# Robin condition for a thin gate insulator and its lateral error

## Premises and conventions

A plane insulator fills $0<y<t$. The semiconductor lies in $y<0$ and an equipotential gate begins at $y=t$. The unit normal $\nu$ at the interface $y=0$ points from the semiconductor into the insulator, so $\partial/\partial\nu=\partial/\partial y$. Lateral position is $\mathbf r=(x,z)$, and $\nabla_\parallel^2$ is the Laplacian in $\mathbf r$.

The absolute permittivities $\varepsilon_s$ and $\varepsilon_i$ are constants. The insulator contains no charge, and the interface carries neither sheet charge nor a dipole layer. The gate contact has no dipole layer beyond the one contained in its work function.

The potential $\psi$ is fixed as follows. Energies are measured from the Fermi level of a grounded contact, $e>0$ is the elementary charge, and the intrinsic level of the semiconductor is $-e\psi$. The local vacuum level lies a position-independent energy $W$ above the intrinsic level, hence at $W-e\psi$. This expression also defines $\psi$ in the insulator, and the absence of dipoles makes $\psi$ continuous at $y=0$.

A gate at applied voltage $V_G$ has its Fermi level at $-eV_G$. With work function $\Phi_M$, its vacuum level is $-eV_G+\Phi_M$. Equating this to $W-eU$, where $U$ is the value of $\psi$ at $y=t$, gives

$$U=V_G-\frac{\Phi_M-W}{e}. \tag{1}$$

This $U$ is the gate voltage corrected for work function.

## From the insulator to a boundary condition

In the insulator, Laplace's equation reads $\partial_y^2\psi=-\nabla_\parallel^2\psi$. Multiply it by $t-y$ and integrate over the thickness. Integration by parts turns the left side into

$$\int_0^t (t-y)\,\partial_y^2\psi\,dy=-t\,\partial_y\psi\big|_{0^+}+U-\psi(\mathbf r,0).$$

Solving for the normal derivative gives

$$\partial_y\psi\big|_{0^+}=\frac{U-\psi(\mathbf r,0)}{t}+\frac1t\int_0^t(t-y)\,\nabla_\parallel^2\psi\,dy. \tag{2}$$

Without interface charge, the normal displacement is continuous: $\varepsilon_s\,\partial_\nu\psi|_{0^-}=\varepsilon_i\,\partial_\nu\psi|_{0^+}$. Dropping the integral in (2) then yields the Robin condition

$$\boxed{\;\varepsilon_s\frac{\partial\psi}{\partial\nu}\bigg|_{0^-}=\frac{\varepsilon_i}{t}\,\bigl(U-\psi\bigr)\;} \tag{3}$$

It closes the boundary-value problem on the semiconductor alone. If $\psi$ is laterally uniform, the dropped integral vanishes and (3) is exact. The lateral error is therefore the effect of that integral.

## The lateral error of the flux

Let the interface potential contain a component $a\cos(\mathbf k\cdot\mathbf r+\beta)$ with $k=|\mathbf k|>0$. Since Laplace's equation is linear, each component can be treated separately. The corresponding part of $\psi$ in the insulator is $\varphi(y)\cos(\mathbf k\cdot\mathbf r+\beta)$, with

$$\varphi''=k^2\varphi,\qquad \varphi(0)=a,\qquad \varphi(t)=0.$$

The last condition holds because the gate is an equipotential: $U$ enters the uniform component alone. The solution is

$$\varphi(y)=a\,\frac{\sinh k(t-y)}{\sinh kt}. \tag{4}$$

Define the flux response $Y$ by $\varepsilon_i\varphi'(0)=-Y a$. Differentiating (4) gives $Y$, while (3) gives its Robin counterpart $Y_R$:

$$Y=\varepsilon_i k\coth kt,\qquad Y_R=\frac{\varepsilon_i}{t}. \tag{5}$$

With $\theta=kt$, the difference relative to the Robin value is

$$E(\theta)=\frac{Y-Y_R}{Y_R}=\theta\coth\theta-1. \tag{6}$$

To expand $E$ with a controlled remainder, start from the product formula $\sinh\theta=\theta\prod_{n\ge1}\bigl(1+\theta^2/(n^2\pi^2)\bigr)$. Taking the logarithmic derivative and multiplying by $\theta$ gives

$$E(\theta)=\sum_{n=1}^{\infty}\frac{2\theta^2}{n^2\pi^2+\theta^2}. \tag{7}$$

Since $\sum_{n\ge1} 1/(n^2\pi^2)=1/6$, subtraction from $\theta^2/3$ leaves

$$\frac{\theta^2}{3}-E(\theta)=\sum_{n=1}^{\infty}\frac{2\theta^4}{n^2\pi^2\,(n^2\pi^2+\theta^2)}.$$

Every term is positive. Omitting $\theta^2$ from the denominators enlarges the sum, and $\sum_{n\ge1} 1/(n^4\pi^4)=1/90$. Hence, for every $\theta>0$,

$$0<\frac{\theta^2}{3}-E(\theta)<\frac{\theta^4}{45},\qquad\text{so}\qquad \boxed{\;E=\frac{(kt)^2}{3}+O\bigl((kt)^4\bigr)\;} \tag{8}$$

The factor $1/3$ also follows from (2). To leading order $\varphi=a(1-y/t)$, and the dropped term becomes

$$-\frac{k^2a}{t^2}\int_0^t(t-y)^2\,dy=-\frac{k^2ta}{3}.$$

Its ratio to the retained term $-a/t$ is $(kt)^2/3$.

Measured against the full response, the signed Robin error is

$$\frac{Y_R-Y}{Y}=\frac{\tanh\theta}{\theta}-1=-\frac{E}{1+E}=-\frac{\theta^2}{3}+O(\theta^4). \tag{9}$$

Thus the Robin condition underestimates the flux response. Equations (4)–(9) use no property of the semiconductor, so they hold for a given interface potential even when the drift-diffusion equations below it are nonlinear.

## The resulting error of the interface potential

The interface potential is itself part of the solution, and its error depends on the semiconductor. Consider a half-space $y<0$ with a prescribed charge component $\rho_k(y)\cos(\mathbf k\cdot\mathbf r+\beta)$ and no mobile charge. The potential amplitude $\varphi$ is bounded together with its derivative and satisfies

$$\varepsilon_s(\varphi''-k^2\varphi)=-\rho_k(y),\qquad y<0.$$

Multiply by $e^{ky}$ and integrate from $-\infty$ to $0$. Because $e^{ky}(\varphi''-k^2\varphi)=\bigl[e^{ky}(\varphi'-k\varphi)\bigr]'$ and the bracket vanishes at $-\infty$,

$$\varepsilon_s\bigl[\varphi'(0^-)-ka\bigr]=-S,\qquad S=\int_{-\infty}^0\rho_k(y)\,e^{ky}\,dy, \tag{10}$$

where $S$ is assumed finite. Continuity of displacement gives $\varepsilon_s\varphi'(0^-)=-Ya$. The full amplitude $a$ and the Robin amplitude $a_R$ are therefore

$$a=\frac{S}{\varepsilon_sk+Y},\qquad a_R=\frac{S}{\varepsilon_sk+Y_R}. \tag{11}$$

For $S\neq0$, their ratio gives

$$\frac{a_R}{a}-1=\frac{Y-Y_R}{\varepsilon_sk+Y_R}=\frac{E(\theta)}{1+(\varepsilon_s/\varepsilon_i)\,\theta}. \tag{12}$$

The depth profile of the charge has cancelled. The error is positive, so the Robin condition overestimates the potential modulation. It is smaller than $E$ because the denominator exceeds 1: the semiconductor carries part of the flux. At fixed $\varepsilon_s/\varepsilon_i$, its leading term as $\theta\to0$ is again $\theta^2/3$.

## Numerical illustration: field oxide over periodic implants

A SiO₂ field oxide of thickness 400 nm lies between silicon and an equipotential conductor. Implant stripes repeat with a centre-to-centre period $P$ of 2000 nm, and the fundamental component $k=2\pi/P$ is considered. The oxide is modelled with an assumed relative permittivity of 3.9. Silicon has a relative permittivity of 11.7 at 300 K (compiled value, Ioffe Institute). The silicon is modelled as the half-space of the preceding section, with an assumed effective charge amplitude $S/e$ of 10¹⁰ cm⁻².

The parameter $\theta=2\pi t/P$ is 1.26. Equations (6), (8), (9), (11) and (12) give:

| Quantity | Value |
|---|---:|
| Leading-order flux error, $\theta^2/3$ | 52.6 % |
| Full flux difference relative to Robin, $E$ | 47.8 % |
| Robin flux error relative to the full response | −32.3 % |
| Interface amplitude with the full insulator, $a$ | 0.0354 V |
| Interface amplitude with the Robin condition, $a_R$ | 0.0389 V |
| Robin error of the interface amplitude | 10.0 % |

The potential amplitudes and their error are results of the model, since they rest on its assumed parameters. The flux errors depend on $t/P$ alone.

The bound $E<\theta^2/3$ also supplies a sufficient period for a chosen tolerance $\tau$ on $E$: $P\ge 2\pi t/\sqrt{3\tau}$. For $\tau$ equal to 0.01, this oxide requires a period of at least 1.45 × 10⁴ nm by this criterion, which is 7.26 times the period considered here.

How quickly do the lateral errors fall as the period grows? The plot shows $\theta^2/3$, $E$ and the error of the interface amplitude against $P$ for an oxide of 400 nm, with the relative permittivities held at 3.9 for the oxide and 11.7 for silicon. The first two curves merge at long periods and reach the tolerance of 0.01 almost together, while the interface amplitude, whose error is smaller throughout, reaches it at a shorter period.

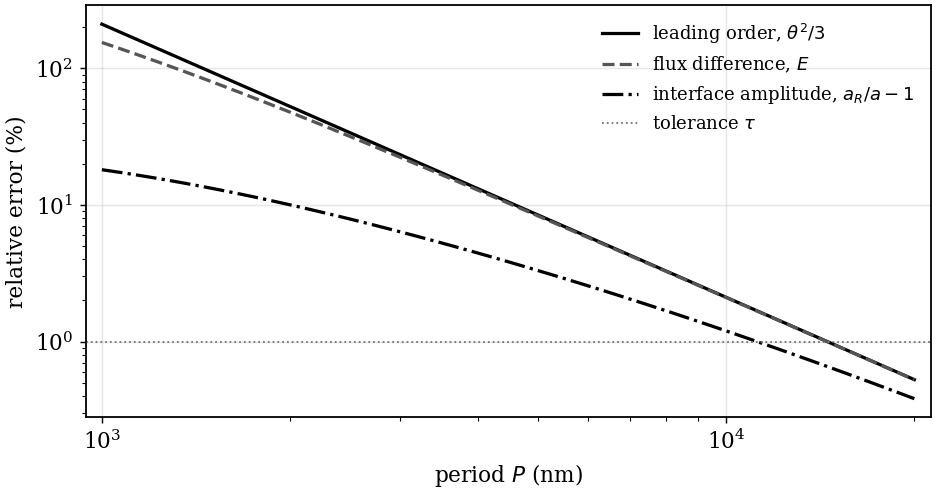

